# Two magnetostriction constants from one random polycrystal and one crystal

A magnetic film under stress gains anisotropy energy in proportion to its magnetostriction. In a cubic material two constants, $\lambda_{100}$ and $\lambda_{111}$, set that response, while a polycrystal with random grains shows one combination of them. This tutorial infers both constants of a model Fe–Ga alloy from strain readings and carries the reading errors through to the result.

## The data

Two specimens have the same composition and heat treatment: a polycrystal with random grain orientations, and a single crystal. Each carries one strain gauge. A saturating field of fixed magnitude is turned through an angle $\theta$ from the gauge axis. On the crystal, the gauge lies along [100] and the field turns in the (001) plane.

The readings below are made for this exercise and rounded to whole ppm. The field directions are chosen to space $x=\cos^2\theta$ evenly.

| $x=\cos^2\theta$ | Polycrystal (ppm) | Crystal (ppm) |
|---:|---:|---:|
| 0 | 3 | -2 |
| 0.25 | 33 | 75 |
| 0.50 | 60 | 155 |
| 0.75 | 87 | 235 |
| 1.00 | 117 | 311 |

Two error sources are given:

- Each reading has an independent error of standard deviation $\sigma=$ 1.5 ppm, rounding included.
- Each gauge has a calibration error $g$, which multiplies all its readings by $1+g$. It has zero mean and standard deviation $u=$ 1 %, and is independent between the two gauges.

**Task:** find $\lambda_{100}$, $\lambda_{111}$ and their standard uncertainties.

## The strain of one grain

Let the unit vectors $\boldsymbol\alpha$ and $\boldsymbol\beta$ give the directions of magnetisation and of strain measurement in the cubic axes of a grain. Define

$$Q=\sum_i\alpha_i^2\beta_i^2,\qquad P=\alpha_1\alpha_2\beta_1\beta_2+\alpha_2\alpha_3\beta_2\beta_3+\alpha_3\alpha_1\beta_3\beta_1 .$$

To lowest order in the magnetisation directions, the anisotropic magnetostrictive strain is

$$\varepsilon=\tfrac32\lambda_{100}\left(Q-\tfrac13\right)+3\lambda_{111}P .$$

Elongation is positive. With $\boldsymbol\alpha=\boldsymbol\beta$ along [100] the formula gives $\lambda_{100}$, and along [111] it gives $\lambda_{111}$.

For the crystal specimen, $\boldsymbol\beta=(1,0,0)$ and $\boldsymbol\alpha=(\cos\theta,\sin\theta,0)$. Then $Q=\cos^2\theta$ and $P=0$, so

$$\varepsilon_{\rm c}=\tfrac32\lambda_{100}\left(\cos^2\theta-\tfrac13\right).$$

## The average over random grains

Three premises define the polycrystal model:

1. The magnetisation of every grain lies along the field.
2. The stress is the same in all grains and does not change as the field turns.
3. The elastic compliance does not depend on the magnetisation direction.

The elastic strain then adds a constant to the reading. The part that varies with $\theta$ is the orientation average of the free strain $\varepsilon$.

To average at fixed $\theta$, write $\boldsymbol\beta=\cos\theta\,\boldsymbol\alpha+\sin\theta\,\mathbf n$, where $\mathbf n$ is a unit vector perpendicular to $\boldsymbol\alpha$. Turning $\mathbf n$ uniformly about $\boldsymbol\alpha$ gives $\langle n_i\rangle=0$ and $\langle n_i^2\rangle=(1-\alpha_i^2)/2$. Hence

$$\langle Q\rangle=\cos^2\theta\,\Big\langle\sum_i\alpha_i^4\Big\rangle+\tfrac12\sin^2\theta\,\Big(1-\Big\langle\sum_i\alpha_i^4\Big\rangle\Big).$$

Over the sphere, $\langle\alpha_i^4\rangle=\tfrac12\int_{-1}^{1}w^4\,dw=\tfrac15$, so the sum averages to $\tfrac35$ and

$$\langle Q\rangle-\tfrac13=\tfrac25\left(\cos^2\theta-\tfrac13\right).$$

Squaring $\boldsymbol\alpha\cdot\boldsymbol\beta=\cos\theta$ gives $Q+2P=\cos^2\theta$. Therefore

$$\langle P\rangle=\tfrac12\left(\cos^2\theta-\langle Q\rangle\right)=\tfrac{3}{10}\left(\cos^2\theta-\tfrac13\right).$$

Inserting both averages into the grain strain yields

$$\langle\varepsilon\rangle=\tfrac32\lambda_s\left(\cos^2\theta-\tfrac13\right),\qquad \boxed{\lambda_s=\tfrac25\lambda_{100}+\tfrac35\lambda_{111}} .$$

## From readings to constants

Both specimens obey a straight line in $x$, with slope $m=\tfrac32\lambda$. The intercept absorbs the gauge zero and every strain that does not depend on $\theta$. Least squares gives

$$m=\frac{\sum_k(x_k-\bar x)\,y_k}{S},\qquad S=\sum_k(x_k-\bar x)^2 ,$$

where $y_k$ are the readings and $S=$ 0.625.

| Specimen | Slope $m$ (ppm) | $\lambda=2m/3$ (ppm) |
|---|---:|---:|
| Polycrystal | 112.8 | $\lambda_s=$ 75.2 |
| Crystal | 314.4 | $\lambda_{100}=$ 209.6 |

The two fits use four coefficients for ten readings, which leaves six degrees of freedom. The pooled residual standard deviation is 1.2 ppm, below the stated $\sigma$.

Solving the boxed relation for the second constant gives

$$\lambda_{111}=\frac{5\lambda_s-2\lambda_{100}}{3}= -14.4\ \text{ppm}.$$

## How the errors carry through

The slope is a weighted sum of readings with weights $(x_k-\bar x)/S$. Independent reading errors therefore give it the variance $\sigma^2/S$. With $\lambda=2m/3$, reading errors contribute a standard uncertainty

$$s_r=\frac{2\sigma}{3\sqrt S}= 1.26\ \text{ppm}$$

to each of $\lambda_s$ and $\lambda_{100}$. A calibration error $g$ shifts a fitted $\lambda$ by $g\lambda$. To first order in the errors, the variances are

$$v_s=s_r^2+u^2\lambda_s^2,\qquad v_{100}=s_r^2+u^2\lambda_{100}^2 .$$

The formula for $\lambda_{111}$ is linear, with coefficients $\tfrac53$ and $-\tfrac23$, so

$$v_{111}=\frac{25\,v_s+4\,v_{100}}{9}.$$

The results are:

- $\lambda_{100}=$ 209.6 ppm, with standard uncertainty 2.4 ppm.
- $\lambda_{111}=$ -14.4 ppm, with standard uncertainty 2.9 ppm.

The estimate of $\lambda_{111}$ is negative and lies more than three standard uncertainties from zero. Within the model, the data thus resolve its sign, although $\lambda_s$ itself is positive.

## What a shared calibration changes

Split the uncertainty of $\lambda_{111}$ by source. Reading errors contribute $\tfrac13\sqrt{29}\,s_r=$ 2.27 ppm. Independent calibration errors contribute

$$\frac{u}{3}\sqrt{25\lambda_s^2+4\lambda_{100}^2}= 1.88\ \text{ppm}.$$

Now suppose both gauges share the same calibration error $g$. The shift becomes

$$\frac{5g\lambda_s-2g\lambda_{100}}{3}=g\lambda_{111},$$

with standard deviation $u|\lambda_{111}|=$ 0.14 ppm. The two large contributions cancel as the two large terms in $\lambda_{111}$ do. The total uncertainty of $\lambda_{111}$ falls to 2.3 ppm.

The standard uncertainty of $\lambda_{111}$ is plotted against the calibration uncertainty $u$ for independent and shared gauge errors, with the readings and $\sigma=$ 1.5 ppm held fixed. With independent errors it rises and crosses $|\lambda_{111}|/3$ at $u=$ 2.3 %, beyond which the estimate lies less than three standard uncertainties from zero. With a shared error it stays almost flat and below that line over the whole range shown.

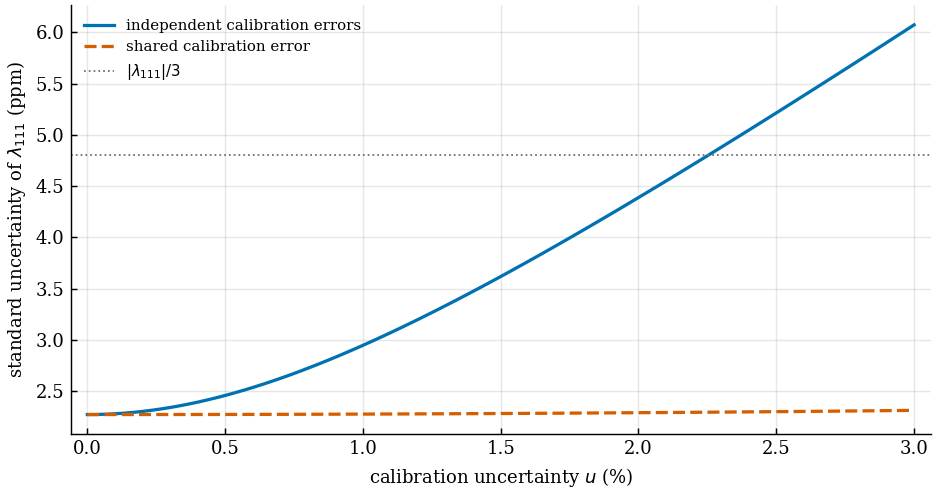

## Using the inferred constants together

The two inferred constants share the crystal data, so their errors are correlated. For independent gauges their covariance is $-\tfrac23v_{100}$. This matters when both enter a prediction, such as the strain along [110] for magnetisation along [110]. There $Q=\tfrac12$ and $P=\tfrac14$, which gives

$$\lambda_{110}=\tfrac14\lambda_{100}+\tfrac34\lambda_{111}=\frac{5\lambda_s-\lambda_{100}}{4}= 41.6\ \text{ppm}.$$

The last form contains the independent measured quantities, so the variance follows directly:

$$v_{110}=\frac{25\,v_s+v_{100}}{16}.$$

The standard uncertainty is 1.94 ppm. Treating $\lambda_{100}$ and $\lambda_{111}$ as independent would give 2.29 ppm, an overestimate. A data record for later stress calculations therefore needs the covariance as well as the two constants and their uncertainties.